\section*{Renormalisation-group flow equation for the density functional}

\subsection*{Model and statement}

A quantum dot or charge trap is modelled by $M$ orbitals that exchange electrons with a reservoir at temperature $T>0$ and chemical potential $\mu$. Orbital $i$, with spin included in the label, has energy $\varepsilon_i$, fermion operators $c_i^\dagger$ and $c_i$, and occupation $n_i=c_i^\dagger c_i$, equal to 0 or 1. The model is zero-dimensional, having no spatial coordinate and no hopping, and quartic, its interaction being a product of four operators. With $N=\sum_i n_i$, the Hamiltonian $H_a$ is defined by
\begin{equation}
\frac{H_a-\mu N}{k_BT}=S_a-J\cdot n,\qquad
S_a=\frac12\sum_{ij}U_{a,ij}\,c_i^\dagger c_j^\dagger c_jc_i,\qquad
J_i=\frac{\mu-\varepsilon_i}{k_BT}.
\end{equation}
The vector $J$ is called the source. The dimensionless matrix $U_a$ is real, symmetric and continuously differentiable in the flow parameter $a$, which switches the interaction on from $U_0=0$ to $U_1=U$. A dot denotes the derivative with respect to $a$.

The anticommutation rules give $c_i^\dagger c_j^\dagger c_jc_i=n_in_j-\delta_{ij}n_i$, so
\begin{equation}\label{eq:S}
S_a(n)=\frac12\,n^{T}U_an-\frac12\sum_iU_{a,ii}\,n_i .
\end{equation}
The occupations commute, and a thermal state is therefore a probability distribution $p(n)$ over the $2^M$ configurations. Its density and covariance matrix are
\begin{equation}
\rho_i=\langle n_i\rangle,\qquad C_{ij}=\langle n_in_j\rangle-\rho_i\rho_j .
\end{equation}
We take $0<\rho_i<1$. If every $p(n)$ is positive, $C$ is positive definite, because $v^TCv$ is the variance of $v\cdot n$, which is not constant for $v\neq0$. Differentiating Eq.~\eqref{eq:S} and averaging over any distribution gives
\begin{equation}\label{eq:avg}
\langle\dot S_a\rangle=\frac12\,\rho^T\dot U_a\rho+\frac12\operatorname{Tr}\bigl[\dot U_aC\bigr]-\frac12\sum_i\dot U_{a,ii}\,\rho_i .
\end{equation}

The density functional $\Gamma_a[\rho]$ is the intrinsic free energy, in units of $k_BT$, of the equilibrium state with density $\rho$: the mean of $S_a$ minus the entropy in units of $k_B$. For discrete orbitals its second functional derivative is the matrix $\Gamma^{(2)}_{a,ij}=\partial^2\Gamma_a/\partial\rho_i\partial\rho_j$. The flow equation to be derived, at fixed $\rho$, is
\begin{equation}\label{eq:flow}
\dot\Gamma_a[\rho]=\frac12\,\rho^T\dot U_a\rho
+\frac12\operatorname{Tr}\Bigl[\dot U_a\bigl(\Gamma_a^{(2)}\bigr)^{-1}\Bigr]
-\frac12\sum_i\dot U_{a,ii}\,\rho_i .
\end{equation}
The three terms are the Hartree term, the fluctuation term and the contact self-term, which removes the pairing of an electron with itself. By Eq.~\eqref{eq:avg}, a derivation has to establish two facts: $\dot\Gamma_a=\langle\dot S_a\rangle$ and $\Gamma_a^{(2)}=C^{-1}$.

\subsection*{Route 1: Legendre transform of the partition function}

Start from the Gibbs distribution,
\begin{equation}\label{eq:gibbs}
p_J(n)=e^{-S_a(n)+J\cdot n-W_a(J)},\qquad
W_a(J)=\ln\sum_n e^{-S_a(n)+J\cdot n}.
\end{equation}
Differentiating the sum gives
\begin{equation}\label{eq:Wder}
\frac{\partial W_a}{\partial J_i}=\langle n_i\rangle,\qquad
\frac{\partial^2W_a}{\partial J_i\partial J_j}=C_{ij},\qquad
\left.\frac{\partial W_a}{\partial a}\right|_J=-\langle\dot S_a\rangle .
\end{equation}
To make the density the independent variable, define
\begin{equation}\label{eq:legendre}
\Gamma_a[\rho]=\max_J\,\bigl\{J\cdot\rho-W_a(J)\bigr\}.
\end{equation}
To see that the maximum exists, keep in $W_a$ the single configuration that fills the orbitals with $J_i>0$ and leaves the others empty. This yields the bound
\begin{equation}
J\cdot\rho-W_a(J)\le\max_nS_a(n)-\sum_i|J_i|\min(\rho_i,1-\rho_i),
\end{equation}
whose right side tends to $-\infty$ as $|J|$ grows. Since $C$ is positive definite, the maximised function is strictly concave and the maximiser $J_a(\rho)$ is unique. It solves $\partial W_a/\partial J=\rho$ and is differentiable by the implicit function theorem. Physically, the orbital energies are retuned at each $a$ to hold the occupations fixed.

Now differentiate $\Gamma_a=J_a\cdot\rho-W_a(J_a)$ at fixed $\rho$:
\begin{equation}\label{eq:r1a}
\dot\Gamma_a=\dot J_a\cdot\Bigl(\rho-\frac{\partial W_a}{\partial J}\Bigr)
-\left.\frac{\partial W_a}{\partial a}\right|_J=\langle\dot S_a\rangle .
\end{equation}
The bracket vanishes, so the retuning drops out. The same cancellation in the derivative with respect to $\rho$ gives $\partial\Gamma_a/\partial\rho_i=J_{a,i}$. Differentiating once more, and using $\partial\rho/\partial J=C$ from Eq.~\eqref{eq:Wder},
\begin{equation}\label{eq:r1b}
\Gamma_a^{(2)}=\frac{\partial J_a}{\partial\rho}=C^{-1}.
\end{equation}
Inserting Eqs.~\eqref{eq:r1a} and \eqref{eq:r1b} into Eq.~\eqref{eq:avg} proves Eq.~\eqref{eq:flow}.

\subsection*{Route 2: constrained search over distributions}

This route uses neither a source nor a partition function. Call a distribution admissible if it is normalised and has density $\rho$, and define
\begin{equation}\label{eq:search}
\Gamma_a[\rho]=\min_{p\ \mathrm{admissible}}\Phi_a(p),\qquad
\Phi_a(p)=\sum_np(n)\bigl[S_a(n)+\ln p(n)\bigr].
\end{equation}
The admissible set is compact and convex, and it contains the strictly positive distribution $\prod_i\rho_i^{n_i}(1-\rho_i)^{1-n_i}$. The function $\Phi_a$ is continuous and strictly convex, so it has a unique minimiser $p$. This minimiser has no zero entry: the slope of $p\ln p$ at zero is $-\infty$, so mixing in a little of the product distribution would lower $\Phi_a$.

Call a variation $q(n)$ density-preserving if $\sum_nq=0$ and $\sum_nq\,n_i=0$ for every $i$. Stationarity at the minimum means
\begin{equation}\label{eq:stat}
\sum_nq(n)\bigl[S_a(n)+\ln p(n)\bigr]=0
\end{equation}
for all such $q$. The Hessian of $\Phi_a$ is diagonal with positive entries $1/p(n)$, so the implicit function theorem makes $p$ differentiable in $a$ and smooth in $\rho$.

First change $a$ at fixed $\rho$. The variation $\dot p$ is density-preserving, and Eq.~\eqref{eq:stat} removes its contribution:
\begin{equation}\label{eq:r2a}
\dot\Gamma_a=\sum_np\,\dot S_a+\sum_n\dot p\,\bigl[S_a+\ln p+1\bigr]=\langle\dot S_a\rangle .
\end{equation}

Next hold $a$ fixed and move the density along a line $\rho+tv$, with primes denoting derivatives with respect to $t$ at $t=0$. The constraints give $\sum_np'=0$ and $\sum_np'\,n=v$. Because they are linear in $t$, the second derivative $p''$ is density-preserving. Hence
\begin{equation}\label{eq:curv}
v^T\Gamma_a^{(2)}v=\sum_np''\bigl[S_a+\ln p+1\bigr]+\sum_n\frac{(p')^2}{p}=\sum_n\frac{(p')^2}{p}.
\end{equation}
To find $p'$, differentiate Eq.~\eqref{eq:stat} at fixed $q$, which gives $\sum_nq\,p'/p=0$. The density-preserving variations form the orthogonal complement of the functions $1,n_1,\dots,n_M$. Being orthogonal to all of these variations, $p'/p$ is a linear combination of those functions:
\begin{equation}
\frac{p'(n)}{p(n)}=b_0+b\cdot(n-\rho).
\end{equation}
The condition $\sum_np'=0$ sets $b_0=0$, and $\sum_np'\,n=v$ becomes $Cb=v$. Equation~\eqref{eq:curv} then reads
\begin{equation}\label{eq:r2b}
v^T\Gamma_a^{(2)}v=b^TCb=v^TC^{-1}v .
\end{equation}
Both matrices are symmetric and $v$ is arbitrary, so $\Gamma_a^{(2)}=C^{-1}$. Together with Eqs.~\eqref{eq:r2a} and \eqref{eq:avg}, this proves Eq.~\eqref{eq:flow} a second time.

\subsection*{What each route assumes}

Both routes assume equilibrium at $T>0$, finitely many orbitals, a Hamiltonian diagonal in the occupations, a pair interaction continuously differentiable in $a$, and $0<\rho_i<1$. Neither restricts the sign or strength of $U_a$.

Route 1 takes the Gibbs distribution as its premise, with an adjustable source coupled linearly to each occupation. It needs the map from source to density to be invertible, which was proved from the bound and from concavity. The inverse Hessian appears as the response $\partial\rho/\partial J$.

Route 2 takes the minimum principle for the free energy as its premise, with entropy $-\sum_np\ln p$ and a search that includes mixtures of different electron numbers. It needs a strictly positive minimiser, which was proved from the slope of the entropy. The Hessian appears as the second-order cost of deforming the distribution.

The two constructions define the same functional. With $J=J_a(\rho)$, Eq.~\eqref{eq:gibbs} gives for any admissible $p$
\begin{equation}
\Phi_a(p)=J\cdot\rho-W_a(J)+\sum_np\ln\frac{p}{p_J}.
\end{equation}
By Gibbs' inequality the last sum is non-negative and vanishes at $p=p_J$, so Eqs.~\eqref{eq:legendre} and \eqref{eq:search} agree.

In both routes the contact term comes from the operator reordering in Eq.~\eqref{eq:S}. For the scalar quartic integral $W_a(J)=\ln\int_{-\infty}^{\infty}d\varphi\,\exp(J\varphi^2-u_a\varphi^4/2)$, with $u_a>0$ and $n=\varphi^2$, the interaction $u_an^2/2$ has no linear term. The quartic decay permits differentiation under the integral, so at any density $\rho=\partial W_a/\partial J$ the steps of route 1 give $\dot\Gamma_a=\frac12\dot u_a\bigl(\rho^2+1/\Gamma_a^{(2)}\bigr)$, without a contact term.

\subsection*{Exchange and the random-phase approximation}

Return to the electron model. Since $\Gamma_1$ is fixed by $U$, we may choose the path $U_a=aU$. At $a=0$ the orbitals are independent, which supplies the initial condition and its covariance:
\begin{equation}
\Gamma_0=\sum_i\bigl[\rho_i\ln\rho_i+(1-\rho_i)\ln(1-\rho_i)\bigr],\qquad
C_{0,ij}=\delta_{ij}\,\rho_i(1-\rho_i).
\end{equation}

The lowest truncation freezes the Hessian at $C_0^{-1}$. The right side of Eq.~\eqref{eq:flow} is then independent of $a$, and integration gives $\Gamma_1\approx\Gamma_0+\Gamma_{\mathrm H}+\Gamma_{\mathrm x}$, where
\begin{equation}\label{eq:x}
\Gamma_{\mathrm H}=\frac12\rho^TU\rho,\qquad
\Gamma_{\mathrm x}=\frac12\operatorname{Tr}[UC_0]-\frac12\sum_iU_{ii}\rho_i=-\frac12\sum_iU_{ii}\rho_i^2 .
\end{equation}
This $\Gamma_{\mathrm x}$ is the Fock exchange $-\frac12\sum_{ij}U_{ij}|\langle c_i^\dagger c_j\rangle|^2$, because here $\langle c_i^\dagger c_j\rangle=\delta_{ij}\rho_i$. It cancels the diagonal part of the Hartree term.

The next truncation keeps the Hartree part of the Hessian, $\Gamma_a^{(2)}\approx C_0^{-1}+aU$. Take $U$ positive semidefinite, so that this matrix is invertible throughout the flow. With $\mathbf 1$ the unit matrix, Jacobi's formula for the derivative of a determinant gives
\begin{equation}
\operatorname{Tr}\bigl[U(C_0^{-1}+aU)^{-1}\bigr]=\frac{d}{da}\ln\det(\mathbf 1+aC_0U).
\end{equation}
Integrating from 0 to 1 yields $\Gamma_1\approx\Gamma_0+\Gamma_{\mathrm H}+\Gamma_{\mathrm x}+\Gamma_{\mathrm c}$, with
\begin{equation}\label{eq:rpa}
\Gamma_{\mathrm c}=\frac12\ln\det(\mathbf 1+C_0U)-\frac12\operatorname{Tr}[C_0U]
=\sum_{k=2}^{\infty}\frac{(-1)^{k+1}}{2k}\operatorname{Tr}\bigl[(C_0U)^k\bigr].
\end{equation}
The series converges when the eigenvalues of $C_0U$ are below 1. Each term is a closed ring of $k$ interactions joined by $k$ free responses, and their sum is the correlation term of the random-phase approximation (RPA).

\subsection*{Worked example: a half-filled dot}

Let every element of $U$ equal $u=V/k_BT$, where $V>0$ is the repulsion energy of an electron pair. Then $S_a=auN(N-1)/2$. The source $J_i=au(M-1)/2$ makes the Gibbs weight proportional to $\exp[-au(N-M/2)^2/2]$. This weight is unchanged when every $n_i$ is replaced by $1-n_i$, so $\rho_i=1/2$ for all $a$. Equation~\eqref{eq:legendre} gives
\begin{equation}\label{eq:sum}
\Gamma_a=\frac{auM(M-2)}{8}-\ln\sum_{N=0}^{M}\binom{M}{N}e^{-au(N-M/2)^2/2}.
\end{equation}
Its derivative is $\frac u2\bigl[M^2/4+\operatorname{Var}N-M/2\bigr]$, which displays the three terms of Eq.~\eqref{eq:flow} in order. The matrix $C_0U$ has a single nonzero eigenvalue, $uM/4$, so the truncations give
\begin{equation}
\Gamma_{\mathrm H}=\frac{uM^2}{8},\qquad
\Gamma_{\mathrm x}=-\frac{uM}{8},\qquad
\Gamma_{\mathrm c}=\frac12\Bigl[\ln\Bigl(1+\frac{uM}{4}\Bigr)-\frac{uM}{4}\Bigr].
\end{equation}

At $a=0$ the number $N$ is binomially distributed, and $(N-M/2)^2$ has mean $M/4$ and variance $M(M-1)/8$. Expanding Eq.~\eqref{eq:sum} therefore gives
\begin{equation}
\Gamma_1-\Gamma_0=\frac{M(M-1)}{8}\,u-\frac{M(M-1)}{64}\,u^2+O(u^3).
\end{equation}
Hartree plus exchange reproduces the first-order term. The RPA second-order term is $-M^2u^2/64$, too large in magnitude by the factor $M/(M-1)$ for $M>1$.

The table lists the interaction free energy $k_BT(\Gamma_1-\Gamma_0)$ at 300 K for a model dot with an assumed number of 4 orbitals and three assumed values of $V$. All entries are in meV.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ & Hartree & Hartree plus exchange & RPA & Eq.~\eqref{eq:sum} \\
\hline
10 & 20.00 & 15.00 & 14.23 & 14.36 \\
25 & 50.00 & 37.50 & 33.74 & 34.17 \\
100 & 200.00 & 150.00 & 120.46 & 120.80 \\
\hline
\end{tabular}
\end{center}

In each row, Hartree plus exchange lies above the value from Eq.~\eqref{eq:sum}, while RPA lies below it and is the closer of the two.

The repulsion energy $V$ is varied over a wider range in the figure, which shows the relative error of $\Gamma_1-\Gamma_0$ in these two truncations, measured against Eq.~\eqref{eq:sum}, for $M=4$ at 300 K. Both errors vanish for weak repulsion, but that of Hartree plus exchange grows steadily with $V$, whereas that of RPA stays within a few percent. RPA is not a lower bound, however: it crosses the exact value at $V\approx114$ meV and lies above it for stronger repulsion.

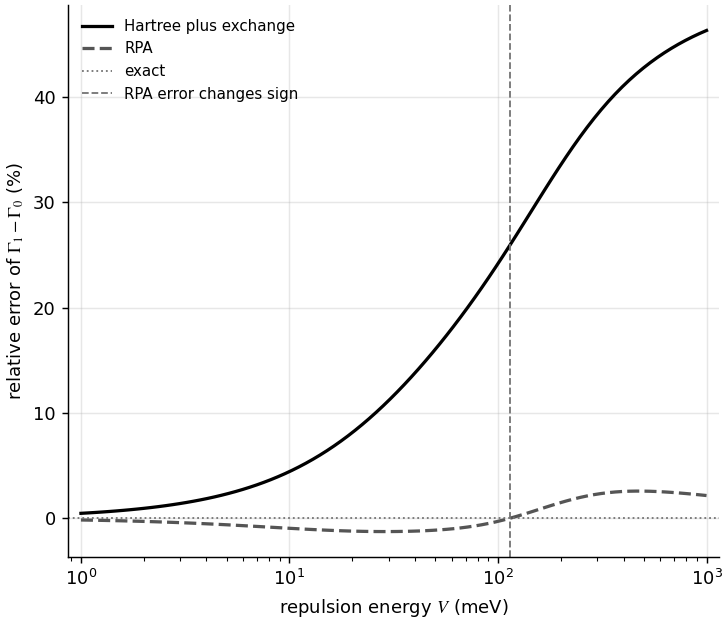

